# Phonon-number distribution after a sudden shift of an oscillator's minimum

**Question.** I model an electron trap in a gate oxide by one harmonic lattice coordinate $x$. When the electron leaves, the minimum of the potential jumps by $d$, while the mass and the frequency stay the same. How many vibrational quanta does the mode then hold, if it started in its ground state? And what changes if it started in level $m$? I would like the full distribution, its mean and its variance, with every step shown.

## Answer

Write $M$ for the mass of the mode and $\omega$ for its angular frequency. Let $m$ be the level before the jump and $n$ the level after it, both counted from 0. With

$$S=\frac{M\omega d^2}{2\hbar},\qquad n_<=\min(n,m),\qquad n_>=\max(n,m),$$

the probability of finding level $n$ is

$$P_{n\leftarrow m}=\frac{n_<!}{n_>!}\,S^{|n-m|}e^{-S}\left[L_{n_<}^{(|n-m|)}(S)\right]^2 .$$

For $m=0$ this is the Poisson distribution $e^{-S}S^n/n!$. The mean of $n$ is $m+S$ and its variance is $(2m+1)S$. The number $S$ is the Huang–Rhys factor.

### 1. Premises

The Hamiltonians before and after the jump are

$$H_i=\frac{p^2}{2M}+\frac{M\omega^2x^2}{2},\qquad H_f=\frac{p^2}{2M}+\frac{M\omega^2(x-d)^2}{2}.$$

A constant electronic energy added to either one changes no eigenstate and no probability, so it is dropped. The mode starts in the eigenstate $|m\rangle$ of $H_i$, and the jump is sudden: the state just after it is still $|m\rangle$.

Define

$$a=\sqrt{\frac{M\omega}{2\hbar}}\left(x+\frac{ip}{M\omega}\right),\qquad \alpha=d\,\sqrt{\frac{M\omega}{2\hbar}},$$

so that $[a,a^\dagger]=1$ and $\alpha^2=S$. The number $\alpha$ is real and has the sign of $d$. Expanding the square in $H_f$ and inserting $x=\sqrt{\hbar/(2M\omega)}\,(a+a^\dagger)$ gives

$$H_f=H_i-M\omega^2d\,x+\tfrac12M\omega^2d^2
=\hbar\omega\left[a^\dagger a+\tfrac12-\alpha(a+a^\dagger)+\alpha^2\right].$$

With $b=a-\alpha$ this becomes

$$H_f=\hbar\omega\left(b^\dagger b+\tfrac12\right),\qquad [b,b^\dagger]=1 .$$

The final oscillator therefore has the same ladder of energies, and its number operator is $b^\dagger b$. Call its eigenstates $|\tilde n\rangle$. The task is to find $P_{n\leftarrow m}=|\langle\tilde n|m\rangle|^2$. Since $H_f$ is constant after the jump, these probabilities do not change with time.

### 2. When a jump counts as sudden

Let the change take a time $\tau$, with $H(t)=H_i+\lambda(t)(H_f-H_i)$ and $0\le\lambda\le1$. Subtract from $H(t)$ the number $E_m+\lambda\hbar\omega S$, where $E_m=\hbar\omega(m+\tfrac12)$. This changes the state by a phase factor. The remaining operator $K(t)$ satisfies

$$K|m\rangle=-\lambda\hbar\omega\alpha(a+a^\dagger)|m\rangle,\qquad
\|K|m\rangle\|=\lambda\hbar\omega\sqrt{(2m+1)S},$$

because $(a+a^\dagger)|m\rangle=\sqrt m\,|m-1\rangle+\sqrt{m+1}\,|m+1\rangle$.

Let $\chi(t)$ be the difference between the evolving state, with that phase removed, and $|m\rangle$. Then $i\hbar\dot\chi=K\chi+K|m\rangle$. Since $K$ is Hermitian,

$$\frac{d}{dt}\|\chi\|^2=\frac2\hbar\,\mathrm{Im}\langle\chi|K|m\rangle\le\frac2\hbar\,\|\chi\|\,\|K|m\rangle\| .$$

Integration from $\chi(0)=0$ gives

$$\|\chi(\tau)\|\le\omega\tau\sqrt{(2m+1)S}.$$

The right side vanishes as $\tau\to0$, which justifies the sudden premise in that limit. The condition $\omega\tau\sqrt{(2m+1)S}\ll1$ suffices for a small change of the state. A large $S$ makes it stricter than $\omega\tau\ll1$.

### 3. Starting from the ground state

The old ground state obeys $a|0\rangle=0$, hence $b|0\rangle=-\alpha|0\rangle$. Take the product with $\langle\tilde n|$ and use $\langle\tilde n|b=\sqrt{n+1}\,\langle\widetilde{n+1}|$:

$$\langle\widetilde{n+1}|0\rangle=-\frac{\alpha}{\sqrt{n+1}}\,\langle\tilde n|0\rangle
\quad\Rightarrow\quad
\langle\tilde n|0\rangle=\frac{(-\alpha)^n}{\sqrt{n!}}\,\langle\tilde0|0\rangle .$$

The states $|\tilde n\rangle$ are complete, so the probabilities add up to 1:

$$1=|\langle\tilde0|0\rangle|^2\sum_{n=0}^\infty\frac{S^n}{n!}=|\langle\tilde0|0\rangle|^2e^S .$$

Therefore

$$P_{n\leftarrow0}=e^{-S}\frac{S^n}{n!}.$$

### 4. Starting from level $m$

**The new eigenstates.** Let $D=e^{\alpha(a^\dagger-a)}$, which is unitary because its exponent is anti-Hermitian. To find $DaD^\dagger$, differentiate

$$g(s)=e^{s\alpha(a^\dagger-a)}\,a\,e^{-s\alpha(a^\dagger-a)} .$$

The derivative contains the commutator $[\alpha(a^\dagger-a),a]=-\alpha$, a number, so $g'(s)=-\alpha$ and $g(1)=a-\alpha$. Hence $DaD^\dagger=b$, and

$$b^\dagger b\,D|n\rangle=D\,a^\dagger a\,|n\rangle=n\,D|n\rangle .$$

We may thus choose the phases such that $|\tilde n\rangle=D|n\rangle$. The amplitude is

$$A_{nm}=\langle\tilde n|m\rangle=\langle n|D^\dagger|m\rangle=\langle n|e^{-\alpha a^\dagger+\alpha a}|m\rangle .$$

**Splitting the exponential.** Suppose $[X,Y]$ is a number and set $F(s)=e^{sX}e^{sY}$. Then

$$F'(s)=\left(X+e^{sX}Ye^{-sX}\right)F(s)=\left(X+Y+s[X,Y]\right)F(s),$$

whose solution with $F(0)=1$ is $F(s)=e^{s(X+Y)+s^2[X,Y]/2}$. At $s=1$ this means $e^{X+Y}=e^Xe^Ye^{-[X,Y]/2}$. For $X=-\alpha a^\dagger$ and $Y=\alpha a$ the commutator is $[X,Y]=\alpha^2=S$, so

$$A_{nm}=e^{-S/2}\,\langle n|e^{-\alpha a^\dagger}e^{\alpha a}|m\rangle .$$

**Expanding.** The right exponential lowers $|m\rangle$, and the left one, acting to the left, lowers $\langle n|$:

$$e^{\alpha a}|m\rangle=\sum_{j=0}^{m}\frac{\alpha^{m-j}}{(m-j)!}\sqrt{\frac{m!}{j!}}\;|j\rangle,$$

$$\langle n|e^{-\alpha a^\dagger}=\sum_{j=0}^{n}\frac{(-\alpha)^{n-j}}{(n-j)!}\sqrt{\frac{n!}{j!}}\;\langle j| .$$

Orthogonality keeps the terms with equal $j$:

$$A_{nm}=e^{-S/2}\sqrt{n!\,m!}\sum_{j=0}^{n_<}\frac{(-\alpha)^{n-j}\alpha^{m-j}}{(n-j)!\,(m-j)!\,j!}.$$

**Recognising the polynomial.** The convention for the associated Laguerre polynomials is

$$L_r^{(q)}(S)=\sum_{k=0}^{r}\frac{(r+q)!}{(r-k)!\,(q+k)!\,k!}\,(-S)^k .$$

For $n\ge m$, put $k=m-j$ and $q=n-m$. The powers of $\alpha$ combine to $(-\alpha)^{q}(-S)^k$, and

$$A_{nm}=e^{-S/2}\sqrt{n!\,m!}\,(-\alpha)^{q}\sum_{k=0}^{m}\frac{(-S)^k}{(q+k)!\,k!\,(m-k)!}.$$

The sum equals $L_m^{(q)}(S)/n!$, since $m+q=n$. Thus

$$A_{nm}=e^{-S/2}\sqrt{\frac{m!}{n!}}\,(-\alpha)^{n-m}L_m^{(n-m)}(S)\qquad(n\ge m).$$

For $n<m$, put $k=n-j$ and $q=m-n$. The powers combine to $\alpha^{q}(-S)^k$, and the same steps give

$$A_{nm}=e^{-S/2}\sqrt{\frac{n!}{m!}}\,\alpha^{m-n}L_n^{(m-n)}(S)\qquad(n<m).$$

Squaring either form, with $\alpha^2=S$, produces the stated $P_{n\leftarrow m}$. Setting $m=0$ and using $L_0^{(n)}=1$ recovers the Poisson distribution of section 3.

### 5. Mean and variance

No sum over Laguerre polynomials is needed. The final number operator is

$$b^\dagger b=a^\dagger a-\alpha(a+a^\dagger)+S .$$

In $|m\rangle$ the operator $a+a^\dagger$ has zero expectation value, so

$$\langle n\rangle=m+S .$$

The deviation from this mean acts on the initial state as

$$\left(b^\dagger b-m-S\right)|m\rangle=-\alpha(a+a^\dagger)|m\rangle .$$

The variance is the squared norm of this vector:

$$\mathrm{Var}(n)=S\left[m+(m+1)\right]=(2m+1)S .$$

Both results have a mechanical reading. The mean energy rises by $\hbar\omega S=\tfrac12M\omega^2d^2$, the energy of the new spring stretched by $d$, whatever the value of $m$. The energy spread is $\hbar\omega\sqrt{(2m+1)S}=M\omega^2|d|\,\Delta x$, where $\Delta x=\sqrt{(2m+1)\hbar/(2M\omega)}$ is the position spread of level $m$. A wider initial state samples a wider range of the new potential.

### 6. What one initial quantum does

For $m=1$ and $n\ge1$ the polynomial is $L_1^{(n-1)}(S)=n-S$, which gives

$$P_{n\leftarrow1}=e^{-S}\frac{S^{n-1}(n-S)^2}{n!}=\frac{(n-S)^2}{S}\,P_{n\leftarrow0}.$$

At $n=0$ the general formula gives $Se^{-S}$, which agrees with this expression too. The factor $(n-S)^2$ suppresses the levels close to $n=S$. For the ground state, by contrast, the ratio $P_{n\leftarrow0}/P_{n-1\leftarrow0}=S/n$ exceeds 1 for $n<S$ and is below 1 for $n>S$. When $S$ is not an integer, the Poisson distribution therefore peaks at the largest integer below $S$.

### 7. Numbers for a model oxide trap

Take a model trap with an assumed mode mass of 20 amu, an assumed vibrational quantum $\hbar\omega$ of 50 meV and an assumed shift $d$ of 0.4 Å. The jump is taken in the limit $\tau\to0$. Substituting $\omega=(\hbar\omega)/\hbar$ in the definition of $S$ gives

$$S=\frac{M(\hbar\omega)d^2}{2\hbar^2},$$

which evaluates to $S=$ 19.1. The mean energy delivered to the mode, $S\hbar\omega$, is 0.957 eV.

| Initial level | Mean of $n$ | Standard deviation of $n$ |
|---|---|---|
| $m=0$ | 19.1 | 4.37 |
| $m=1$ | 20.1 | 7.58 |

From the ground state, the chance that the mode ends with no quantum at all is $e^{-S}=$ 4.88 × 10⁻⁹. The most probable final level is $n=$ 19. Some of the individual probabilities are:

| $n$ | $P_{n\leftarrow0}$ | $P_{n\leftarrow1}$ |
|---|---|---|
| 13 | 0.0362 | 0.0713 |
| 16 | 0.0755 | 0.0389 |
| 19 | 0.0911 | 9.07 × 10⁻⁵ |
| 22 | 0.0691 | 0.0296 |
| 26 | 0.0258 | 0.0636 |

The level at which the ground-state distribution peaks has the smallest entry in the last column. One initial quantum moves the mean up by 1, multiplies the standard deviation by $\sqrt3$, and splits the single peak into two lobes with a dip between them.

The two lobes for $m=1$ stand on either side of $n=S$, where the distribution for $m=0$ has its single peak. The points are the probabilities $P_{n\leftarrow0}$ and $P_{n\leftarrow1}$ of the whole-numbered final levels, at the trap's fixed $S=$ 19.1. The smooth curves replace $n!$ by $\Gamma(n+1)$ and only guide the eye between the levels.

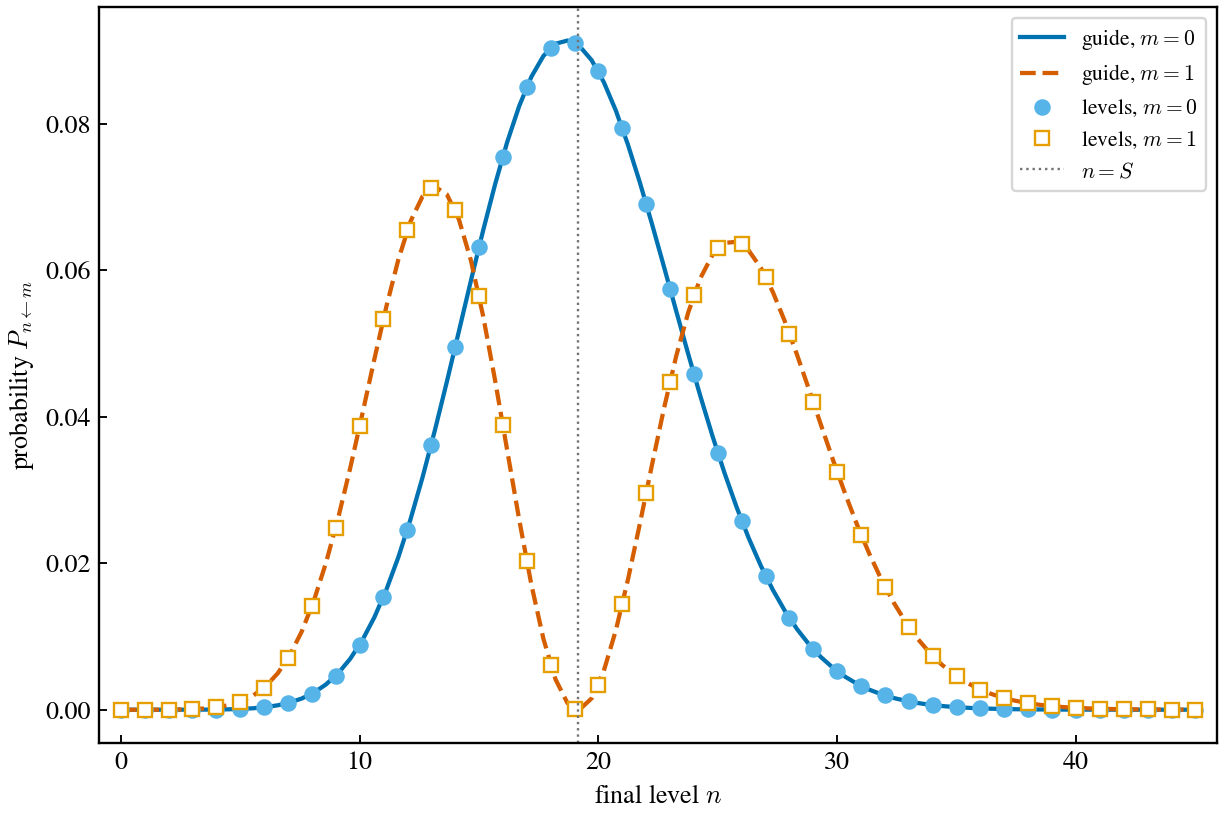

